\section*{One energy or many? The deposition-to-etch transition under low-frequency bias}

A fluorocarbon film on silicon dioxide gains material from sticking radicals and loses it to ion impact. Take a C$_4$F$_6$/Ar capacitive plasma with a low-frequency bias on the wafer. Let $\Gamma_n$ be the radical flux, $s$ the sticking probability and $\Gamma_i$ the ion flux. One film unit is the material left by one sticking radical, and an ion of energy $E$ removes
\begin{equation}
Y(E)=A\left(\sqrt{E}-\sqrt{E_{th}}\right),\qquad E\ge E_{th},
\end{equation}
such units. Below the threshold $E_{th}$ the yield is zero. The coefficient $A$ has the unit eV$^{-1/2}$ when energies are in eV. The parameters $s$, $A$ and $E_{th}$ are taken as constants, the same for all radicals or all ions.

If every ion has the same energy $E$, the film neither grows nor shrinks when $s\Gamma_n=\Gamma_i Y(E)$. Solving for the energy gives
\begin{equation}
E_0=\left(\sqrt{E_{th}}+\frac{s\Gamma_n}{A\Gamma_i}\right)^2 .
\end{equation}
Below $E_0$ the film grows; above it the film is etched.

The assumption examined here is the phrase ``every ion has the same energy''. A low-frequency bias swings the sheath voltage, and ions that cross the sheath quickly arrive with the voltage of the moment.

\subsection*{Step 1. Find where the assumption enters}

\textbf{Predict.} Suppose the ions arrive with a spread of energies whose mean is $\bar E$. Which quantity in the balance must be averaged: the energy, or something else?

\textbf{Answer.} The film counts removed units, so the yield must be averaged. Let $\langle\cdot\rangle$ denote the average over all ions arriving in one bias period. If every ion has $E\ge E_{th}$, the balance over a period is
\begin{equation}
s\Gamma_n=A\Gamma_i\left(\langle\sqrt E\rangle-\sqrt{E_{th}}\right).
\end{equation}
Comparison with the definition of $E_0$ turns this into
\begin{equation}
\langle\sqrt E\rangle=\sqrt{E_0}.
\end{equation}
The single-energy assumption replaces $\langle\sqrt E\rangle$ by $\sqrt{\bar E}$. That replacement is the one place where it acts. The quantity $E_0$ keeps its meaning as a combination of fluxes and film constants, but it need no longer equal the mean ion energy at the transition.

\subsection*{Step 2. Settle the sign before the size}

\textbf{Predict.} At the transition, does the mean energy lie above or below $E_0$?

\textbf{Answer.} The variance of $\sqrt E$ is the mean of its square minus the square of its mean:
\begin{equation}
\mathrm{Var}(\sqrt E)=\bar E-\langle\sqrt E\rangle^2 .
\end{equation}
Inserting the transition condition gives
\begin{equation}
\bar E=E_0+\mathrm{Var}(\sqrt E).
\end{equation}
A variance cannot be negative, so the mean lies at or above $E_0$, with equality when all ions share one energy. No expansion was used. The premises are the square-root yield and ion energies that stay at or above threshold.

The reason is the curvature of the square root. An ion above the mean gains less yield than an ion equally far below the mean loses.

\subsection*{Step 3. Derive the first correction}

Write each energy as $E=\bar E(1+\epsilon)$, so that $\langle\epsilon\rangle=0$, and expand for small $\epsilon$:
\begin{equation}
\sqrt{1+\epsilon}=1+\frac{\epsilon}{2}-\frac{\epsilon^2}{8}+\cdots
\end{equation}

\textbf{Predict.} Which term is the first to survive the average?

\textbf{Answer.} The linear term averages to zero, so the quadratic one leads:
\begin{equation}
\sqrt{\bar E}\left(1-\frac{\langle\epsilon^2\rangle}{8}\right)\simeq\sqrt{E_0}.
\end{equation}
Squaring and solving for $\bar E$ to the same order gives
\begin{equation}
\bar E\simeq E_0\left(1+\frac{\langle\epsilon^2\rangle}{4}\right).
\end{equation}
This is the first correction for any narrow distribution. It depends on the relative variance of the energy, not on other details of its shape.

\subsection*{Step 4. Put in the bias waveform}

Model the low-frequency sheath by a sinusoidal voltage with an offset. The ions are singly charged, enter the sheath with negligible energy in the model, make no collisions there, and arrive at a constant rate. If they follow the voltage without delay,
\begin{equation}
E(\varphi)=\bar E\,(1+r\sin\varphi),\qquad 0\le r<1,
\end{equation}
where the bias phase $\varphi$ is uniformly distributed and $r$ is the modulation depth. The mean energy divided by the elementary charge is then the mean sheath voltage.

\textbf{Predict.} What is $\langle\epsilon^2\rangle$ for this waveform, and what does it make of the correction?

\textbf{Answer.} The mean of $\sin^2\varphi$ is $1/2$, so $\langle\epsilon^2\rangle=r^2/2$ and
\begin{equation}
\bar E-E_0\simeq\frac{r^2}{8}\,E_0 .
\end{equation}

To test this term at large $r$, keep the full average,
\begin{equation}
g(r)=\frac{1}{2\pi}\int_0^{2\pi}\sqrt{1+r\sin\varphi}\;d\varphi,\qquad \bar E=\frac{E_0}{g(r)^2}.
\end{equation}
Odd powers of the sine average to zero. The even powers give
\begin{equation}
g(r)=1-\frac{r^2}{16}-\frac{15r^4}{1024}-\cdots,
\end{equation}
and therefore
\begin{equation}
\frac{\bar E}{E_0}=1+\frac{r^2}{8}+\frac{21r^4}{512}+\cdots
\end{equation}
Every even binomial coefficient of the square root beyond the zeroth is negative. Hence $1-g$ has positive coefficients, and so does the expansion of $1/g^2$. The first correction therefore underestimates the full shift for every $0<r<1$ that keeps the ions above threshold.

\subsection*{Step 5. Work out the size in the plasma}

The following values are assumed for a model of the C$_4$F$_6$/Ar plasma:
\begin{itemize}
\item ion flux $\Gamma_i=$ 100 nm$^{-2}$\,s$^{-1}$ and radical flux $\Gamma_n=$ 2000 nm$^{-2}$\,s$^{-1}$;
\item sticking probability $s=$ 0.05;
\item yield coefficient $A=$ 0.1 eV$^{-1/2}$ and threshold $E_{th}=$ 25 eV;
\item modulation depth $r=$ 0.8.
\end{itemize}
The single-energy formula gives $E_0=$ 225 eV.

\textbf{Predict.} Estimate the first correction from $r^2/8$ before reading the next line.

\textbf{Answer.} It is 18 eV, or 8.0 per cent of $E_0$. The fourth-order term raises the shift to 21.8 eV, and the full average gives 23.6 eV. The mean ion energy at the transition is thus 249 eV in this model. The first term supplies 76 per cent of the full shift.

The same calculation at two smaller assumed modulation depths shows how the first term approaches the full result:

\begin{center}
\begin{tabular}{ccc}
\hline
$r$ & first correction (eV) & full shift (eV)\\
\hline
0.4 & 4.50 & 4.76\\
0.6 & 10.1 & 11.6\\
0.8 & 18 & 23.6\\
\hline
\end{tabular}
\end{center}

The slowest ions at the deepest modulation arrive with 49.7 eV. This is above the threshold, so the averaged yield has been used within its premise.

The mean ion energy $\bar E$ at the transition is plotted against the modulation depth $r$ of the sinusoidal bias, with the fluxes and film constants held fixed so that $E_0=$ 225 eV. All three curves start from $E_0$, and the two truncated expansions fall increasingly below the full average as the modulation deepens. Between the horizontal line and the full curve the film still grows, although the single-energy formula predicts etching.

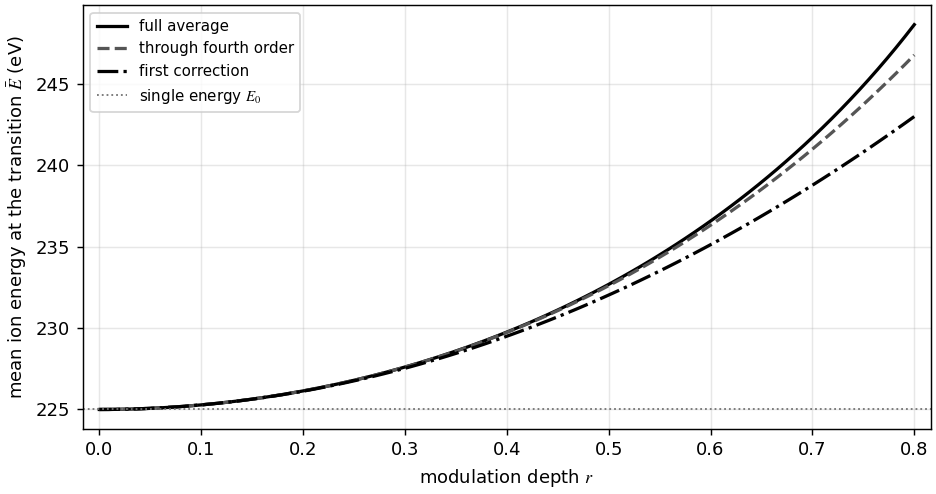

\subsection*{Step 6. See what the uncorrected formula would do}

\textbf{Predict.} Set the mean energy to $E_0$ and keep the modulation. Does the film stay at constant thickness?

\textbf{Answer.} It grows. The net deposition flux is
\begin{equation}
s\Gamma_n-\Gamma_i\langle Y\rangle=A\Gamma_i\sqrt{E_0}\,\bigl(1-g(r)\bigr).
\end{equation}
Since $s\Gamma_n=A\Gamma_i(\sqrt{E_0}-\sqrt{E_{th}})$, the unremoved fraction of the deposit is
\begin{equation}
\eta=\frac{\sqrt{E_0}}{\sqrt{E_0}-\sqrt{E_{th}}}\,\bigl(1-g(r)\bigr)
\simeq\frac{\sqrt{E_0}}{\sqrt{E_0}-\sqrt{E_{th}}}\,\frac{r^2}{16}.
\end{equation}
The leading form gives 6.0 per cent and the full average 7.3 per cent. A bias set by the single-energy formula therefore leaves this model plasma on the deposition side. Here too the slowest ions, at 45 eV, remain above threshold.

\subsection*{Step 7. Check the two time scales}

The averaging used two statements about time: ions follow the voltage, and the film survives throughout a period. Assume a bias frequency of 400 kHz, and treat the ions as Ar$^+$ with mass $M=$ 40 amu for the transit estimate.

\textbf{Predict.} Which sheath voltage gives the longest transit, if the ion flux is fixed?

\textbf{Answer.} Consider a steady, collisionless Child sheath of thickness $\ell$ and voltage $V$. An ion starting from rest has speed $v(x/\ell)^{2/3}$ at distance $x$ from the plasma edge, with $v=\sqrt{2eV/M}$. Integrating $dx$ over the speed gives a transit time $t=3\ell/v$. Child's law,
\begin{equation}
e\Gamma_i=\frac{4}{9}\,\frac{\varepsilon_0 vV}{\ell^2},
\end{equation}
then leads to
\begin{equation}
t=2\sqrt{\frac{\varepsilon_0V}{e\Gamma_i v}}\propto V^{1/4}.
\end{equation}
The highest voltage gives the longest transit. At the peak voltage of the transition state it takes 5.8 per cent of a bias period. This is less than a tenth, and the model sets the delay to zero.

For the film, assume a coverage of 50 units per nm$^2$. Even if the peak yield acted continuously and deposition stopped, removing this film would take 0.31 s, against a period of 0.0025 ms. The film therefore remains throughout a period, and the sign of the period-averaged balance decides between growth and etching.

\subsection*{Step 8. Transfer the result to another distribution}

\textbf{Predict.} Replace the sinusoid by a two-level voltage that spends equal times at $\bar E(1+r)/e$ and $\bar E(1-r)/e$. The mean and the extremes are unchanged. How does the first correction change?

\textbf{Answer.} Now $\langle\epsilon^2\rangle=r^2$, twice the sinusoidal value, so the first correction doubles to $r^2E_0/4$. The average of the square root can also be written in closed form, and the transition condition becomes
\begin{equation}
\bar E=\frac{2E_0}{1+\sqrt{1-r^2}} .
\end{equation}
For $r=$ 0.8 the first correction is 36 eV and the full shift is 56.2 eV. The lower level lies at 56.2 eV, again above threshold. At fixed mean and extremes, moving ions from the middle of the distribution to its edges raises the variance, and with it the first correction to the mean energy needed to reach etching.